# Volume polarisation charge in a graded alloy

## 1. Premises and conventions

**P1. Geometry.** The crystal is a laterally uniform wurtzite alloy, $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$. The $z$ axis points along $+c$, the direction from a metal atom to its nitrogen neighbour along the bond parallel to $c$. The composition is $x_0$ for $z\le 0$, follows a profile $x(z)$ for $0\le z\le d$, and is $x_1$ for $z\ge d$. The profile is continuous and piecewise continuously differentiable.

**P2. Locality.** All quantities are averages over unit cells and alloy disorder, and the averaged alloy has wurtzite symmetry. The material at height $z$ responds as a uniform alloy with the same composition, strain and field; the constitutive laws contain no gradient terms. The temperature is uniform, and all material coefficients are continuously differentiable in $x$.

**P3. Linear response.** Stress $T$ and electric displacement $D$ are linear in strain $S$ and electric field $E$. Tensile strain is positive. Units are SI, and $q>0$ is the elementary charge.

**P4. Coherence.** The whole stack has the in-plane lattice constant $a_s$ of a thick, unstrained substrate. Its top surface is free of traction, and there are no body forces.

**P5. Polarisation.** The spontaneous polarisation $P_{\rm sp}(x)$, the value at zero strain and zero field, is measured from a common zero for all compositions. The piezoelectric coefficients $e_{31}$ and $e_{33}$ are strain derivatives of this same polarisation, taken as dipole moment per actual, strained volume.

By P1, P2 and P4 the strain is equal along all in-plane directions, so the sixfold axis is preserved. The polarisation therefore lies along $z$. We take the electric field along $z$ too, and write $P$, $E$, $D$ for the $z$ components.

## 2. Bound charge of a polarised body

A volume element $dV'$ carries the dipole moment $\mathbf P_{\rm tot}\,dV'$. With $R=|\mathbf r-\mathbf r'|$ and $\nabla'(1/R)=(\mathbf r-\mathbf r')/R^3$, superposition of dipole potentials gives

$$\phi(\mathbf r)=\frac{1}{4\pi\varepsilon_0}\int \mathbf P_{\rm tot}\cdot\nabla'\frac1R\,dV' .$$

Insert the identity

$$\mathbf P_{\rm tot}\cdot\nabla'\frac1R=\nabla'\cdot\frac{\mathbf P_{\rm tot}}{R}-\frac{\nabla'\cdot\mathbf P_{\rm tot}}{R}$$

and apply the divergence theorem to the first term, for a body with outward normal $\mathbf n$:

$$\phi(\mathbf r)=\frac{1}{4\pi\varepsilon_0}\left[\oint\frac{\mathbf P_{\rm tot}\cdot\mathbf n}{R}\,dA'+\int\frac{-\nabla'\cdot\mathbf P_{\rm tot}}{R}\,dV'\right].$$

This is the Coulomb potential of a surface charge and a volume charge,

$$\sigma_b=\mathbf P_{\rm tot}\cdot\mathbf n,\qquad \rho_b=-\nabla\cdot\mathbf P_{\rm tot}=-\frac{dP_{\rm tot}}{dz}. \tag{1}$$

The last form uses lateral uniformity.

## 3. Polarisation as a function of composition

Let $a(x)$ be the in-plane lattice constant of the unstrained alloy. By P4 the in-plane strain is

$$S_\parallel(x)=\frac{a_s-a(x)}{a(x)}. \tag{2}$$

For wurtzite symmetry, with two equal in-plane strains and an axial strain $S_z$, P3 reads

$$T_z=2C_{13}S_\parallel+C_{33}S_z-e_{33}E,$$

$$D=P_{\rm sp}+2e_{31}S_\parallel+e_{33}S_z+\varepsilon^S E .$$

Here $C_{ij}$ are elastic constants at fixed field and $\varepsilon^S$ is the permittivity along $c$ at fixed strain.

Mechanical equilibrium requires $dT_z/dz=0$. Since $T_z=0$ at the free surface, $T_z=0$ at every height, and

$$S_z=\frac{e_{33}E-2C_{13}S_\parallel}{C_{33}} .$$

Substitute this into $D$ and collect the terms in $E$:

$$D=P+\varepsilon E,\qquad \varepsilon=\varepsilon^S+\frac{e_{33}^2}{C_{33}}, \tag{3}$$

$$P=P_{\rm sp}(x)+\tilde e(x)\,S_\parallel,\qquad \tilde e=2\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right). \tag{4}$$

$P$ is the zero-field polarisation, spontaneous plus piezoelectric. The permittivity $\varepsilon$ belongs to a layer clamped in the plane and free along $c$.

Equation (2) ties the strain to the composition, so $P$ is a function of the single variable $x$. Its total derivative is

$$\frac{dP}{dx}=\frac{dP_{\rm sp}}{dx}+S_\parallel\frac{d\tilde e}{dx}-\tilde e\,\frac{a_s}{a^2}\frac{da}{dx}. \tag{5}$$

The last term is $\tilde e\,dS_\parallel/dx$, the change of strain that accompanies the change of composition.

## 4. The volume charge

From $D=\varepsilon_0E+P_{\rm tot}$ and (3),

$$P_{\rm tot}=P+(\varepsilon-\varepsilon_0)E .$$

Let $\rho_f$ be the density of free charge, meaning carriers and ionised impurities. Gauss's law with (1) becomes

$$\varepsilon_0\frac{dE}{dz}=\rho_f-\frac{dP}{dz}-\frac{d}{dz}\big[(\varepsilon-\varepsilon_0)E\big].$$

Move the field-induced part to the left:

$$\frac{d(\varepsilon E)}{dz}=\rho_f+\rho,\qquad \rho\equiv-\frac{dP}{dz}. \tag{6}$$

The density $\rho$ is the fixed polarisation charge. The field-induced bound charge is accounted for by $\varepsilon$, which may vary with $z$.

By P2 and Section 3, $P$ depends on $z$ through $x(z)$. The chain rule gives

$$\boxed{\rho(z)=-\frac{dP}{dx}\,\frac{dx}{dz}} \tag{7}$$

with $dP/dx$ the total derivative (5), evaluated at $x(z)$.

Three consequences follow:

- Where the composition is uniform, $\rho=0$.
- Where $P$ increases with $z$, $\rho$ is negative.
- A linear grade gives a uniform $\rho$ if and only if $P$ is linear in $x$ over the range traversed, since $dx/dz$ is then a nonzero constant.

## 5. The sum rule

**Abrupt interface.** Let composition $x_0$ fill $z<0$ and $x_1$ fill $z>0$, both coherent with the same substrate. Apply the surface term of (1) to the zero-field polarisation on each side. The lower medium has outward normal $+\hat{\mathbf z}$ and contributes $+P(x_0)$. The upper medium has outward normal $-\hat{\mathbf z}$ and contributes $-P(x_1)$. The sheet charge is

$$\sigma=P(x_0)-P(x_1). \tag{8}$$

**Graded layer.** Integrate (7) across the layer and substitute $x$ for $z$:

$$\int_0^d\rho\,dz=-\int_0^d\frac{dP}{dx}\frac{dx}{dz}\,dz=-\int_{x_0}^{x_1}\frac{dP}{dx}\,dx .$$

The substitution does not require a monotonic profile, because the integrand is the derivative of $P(x(z))$ with respect to $z$. By the fundamental theorem of calculus,

$$\boxed{\int_0^d\rho\,dz=P(x_0)-P(x_1)=\sigma} \tag{9}$$

Under P1–P5, grading redistributes the charge of the abrupt interface and leaves its total unchanged. The total is independent of the thickness and of the profile, and the mean density is $\sigma/d$. A constant added to $P$ drops out of both (7) and (9).

**Abrupt limit.** Keep the shape of the profile fixed, $x=X(u)$ with $u=z/d$, and let $d\to0$. For any continuous function $g(z)$,

$$\int_0^d\rho\,g\,dz=-\int_0^1\frac{dP(X(u))}{du}\,g(ud)\,du\;\longrightarrow\;\sigma\,g(0).$$

The limit may be taken inside the integral because the derivative is bounded and $g(ud)\to g(0)$ uniformly. Hence $\rho\to\sigma\,\delta(z)$, and (8) is the limit of (7).

**Strain not tied to composition.** Replace (2) by a prescribed continuous, piecewise smooth strain $S_\parallel(z)$, keeping $T_z=0$. Equation (4) then defines $P(x,S_\parallel)$, and (6) gives

$$\rho=-\left(\frac{\partial P}{\partial x}\right)_{S_\parallel}\frac{dx}{dz}-\tilde e\,\frac{dS_\parallel}{dz}.$$

This is still a total derivative in $z$, so

$$\int_0^d\rho\,dz=P\big(x_0,S_\parallel(0)\big)-P\big(x_1,S_\parallel(d)\big). \tag{10}$$

"The same end points" in the sum rule therefore means the same compositions and the same strains.

## 6. Field and potential

Return to the coherent layer. Integrating (6) and using (9),

$$\varepsilon(x_1)E(d)-\varepsilon(x_0)E(0)=\sigma+\int_0^d\rho_f\,dz .$$

This is the jump condition of an abrupt interface that holds the same free charge per area. Two cases follow from (6).

**Field-free layer.** If $E=0$ throughout, then $\rho_f=-\rho$ at every height. In an undoped layer with $\rho<0$, and with electrons absent, this requires a hole density $p=-\rho/q$.

**Unscreened layer.** Take $\rho_f=0$, $E(0)=0$ and a uniform $\varepsilon$. Write $\Delta P(x)=P(x)-P(x_0)$, and let $\langle\cdot\rangle$ denote the average over $0\le z\le d$. Then

$$E(z)=-\frac{\Delta P(x(z))}{\varepsilon},\qquad E(d)=\frac{\sigma}{\varepsilon}.$$

With $E=-d\phi/dz$, the potential difference across the layer is

$$V=\phi(d)-\phi(0)=\frac{d\,\langle\Delta P\rangle}{\varepsilon}. \tag{11}$$

For $\sigma\ne0$ define the charge centroid $\bar z$ by $\sigma\bar z=\int_0^d z\rho\,dz$. Integration by parts, with $\Delta P(x_1)=-\sigma$, gives

$$\sigma\bar z=-\big[z\,\Delta P\big]_0^d+\int_0^d\Delta P\,dz=d\,\big(\sigma+\langle\Delta P\rangle\big).$$

Therefore

$$\bar z=d\left(1+\frac{\langle\Delta P\rangle}{\sigma}\right),\qquad V=-\frac{\sigma\,(d-\bar z)}{\varepsilon}. \tag{12}$$

The field at the top of the layer is fixed by the end points. The potential difference depends on the profile through the centroid.

## 7. Illustration: graded InGaN contact layer on GaN

A coherent layer of thickness $d$ = 20 nm lies on the $+c$ face of unstrained GaN. It is graded from $x_0=0$ to $x_1$ = 0.15. Describe it by the model alloy

$$a(x)=a_s(1+fx),\qquad P_{\rm sp}(x)=P_{\rm sp}(0)+Ax+Bx(1-x),$$

with $\tilde e$ and $\varepsilon$ assumed independent of $x$.

The assumed parameters are:

- lattice mismatch $f$ = 0.1;
- spontaneous terms $A$ = −0.01 C/m² and $B$ = 0.04 C/m²;
- piezoelectric coefficients $e_{31}$ = −0.5 C/m² and $e_{33}$ = 0.8 C/m²;
- elastic constant $C_{13}$ = 100 GPa.

Two compiled values for GaN are used: $C_{33}$ = 398 GPa (Oses 2018) and the static dielectric constant along $c$, 10.4 (Ioffe Institute). We assume that they hold throughout the layer and take the second as $\varepsilon/\varepsilon_0$. The results below are those of this model.

Equations (2), (4) and (5) become

$$\Delta P(x)=Ax+Bx(1-x)-\tilde e\,\frac{fx}{1+fx},$$

$$\frac{dP}{dx}=A+B(1-2x)-\frac{\tilde e f}{(1+fx)^2},$$

with $\tilde e$ = −1.40 C/m².

**Total charge.** At the top of the layer the strain is −1.48 %. The spontaneous part of $\Delta P(x_1)$ is 0.00360 C/m² and the piezoelectric part is 0.0207 C/m². By (8), $\sigma$ = −0.0243 C/m², or $\sigma/q$ = −1.52 × 10¹³ cm⁻². If the strain instead fell to zero at the top, (10) would leave the spontaneous part, −2.25 × 10¹² elementary charges per cm².

**Sign of the density.** Since $B>0$ and $\tilde e<0$,

$$\frac{d^2P}{dx^2}=-2B+\frac{2\tilde e f^2}{(1+fx)^3}<0 .$$

The slope $dP/dx$ thus falls monotonically, from 0.170 C/m² at $x=0$ to 0.154 C/m² at $x_1$. It stays positive, so $\rho<0$ wherever the indium fraction rises.

**Two profiles.** With $u=z/d$, compare a linear grade $x=x_1u$ and a quadratic grade $x=x_1u^2$. By (7),

$$\rho_{\rm lin}=-\frac{x_1}{d}\frac{dP}{dx},\qquad \rho_{\rm quad}=-\frac{2x_1u}{d}\frac{dP}{dx}.$$

Using $fx/(1+fx)=1-1/(1+fx)$ and integrating over $u$ from 0 to 1,

$$\langle\Delta P\rangle_{\rm lin}=\frac{Ax_1}{2}+B\left(\frac{x_1}{2}-\frac{x_1^2}{3}\right)-\tilde e\left[1-\frac{\ln(1+fx_1)}{fx_1}\right],$$

$$\langle\Delta P\rangle_{\rm quad}=\frac{Ax_1}{3}+B\left(\frac{x_1}{3}-\frac{x_1^2}{5}\right)-\tilde e\left[1-\frac{\arctan\sqrt{fx_1}}{\sqrt{fx_1}}\right].$$

These averages give $V$ and $\bar z$ through (11) and (12).

| Quantity | Linear grade | Quadratic grade |
|---|---|---|
| $\rho/q$ at $z\to0^+$ (cm⁻³) | −7.97 × 10¹⁸ | 0 |
| $\rho/q$ at $z=d/2$ (cm⁻³) | −7.59 × 10¹⁸ | −7.78 × 10¹⁸ |
| $\rho/q$ at $z\to d^-$ (cm⁻³) | −7.21 × 10¹⁸ | −1.44 × 10¹⁹ |
| $\int_0^d\rho\,dz/q$ (cm⁻²) | −1.52 × 10¹³ | −1.52 × 10¹³ |
| Centroid $\bar z$ (nm) | 9.83 | 13.2 |
| Unscreened $V$ (V) | 2.68 | 1.80 |

The two grades differ in local density, centroid and potential difference, and both integrate to the sheet charge of the abrupt interface. Unscreened, both give $E(d)$ = −2.64 × 10⁸ V/m. Field-free and undoped, both require a mean hole density $-\sigma/(qd)$ = 7.59 × 10¹⁸ cm⁻³.

Where in the layer does each grade put its charge? The plot shows $\rho/q$ from (7) against height for $d$ = 20 nm and $x_1$ = 0.15: the linear grade stays close to the mean $\sigma/(qd)$, while the quadratic grade starts at zero and reaches −1.44 × 10¹⁹ cm⁻³ at the top. Both curves integrate to $\sigma/q$, but the quadratic grade moves the centroid from 9.83 nm to 13.2 nm, which by (12) lowers the unscreened potential difference.

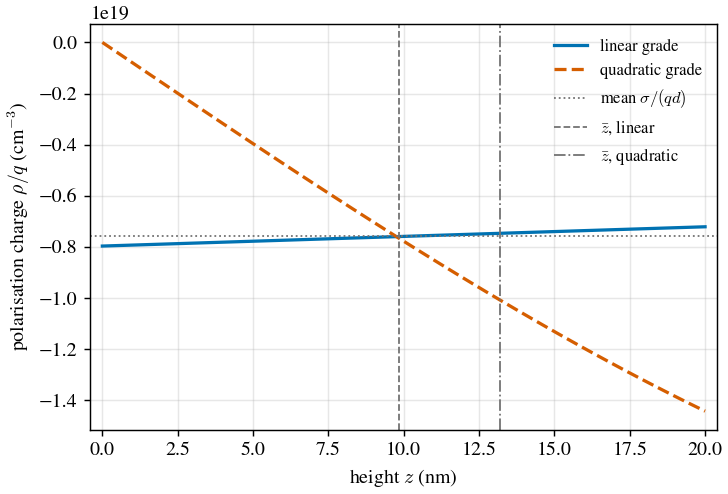

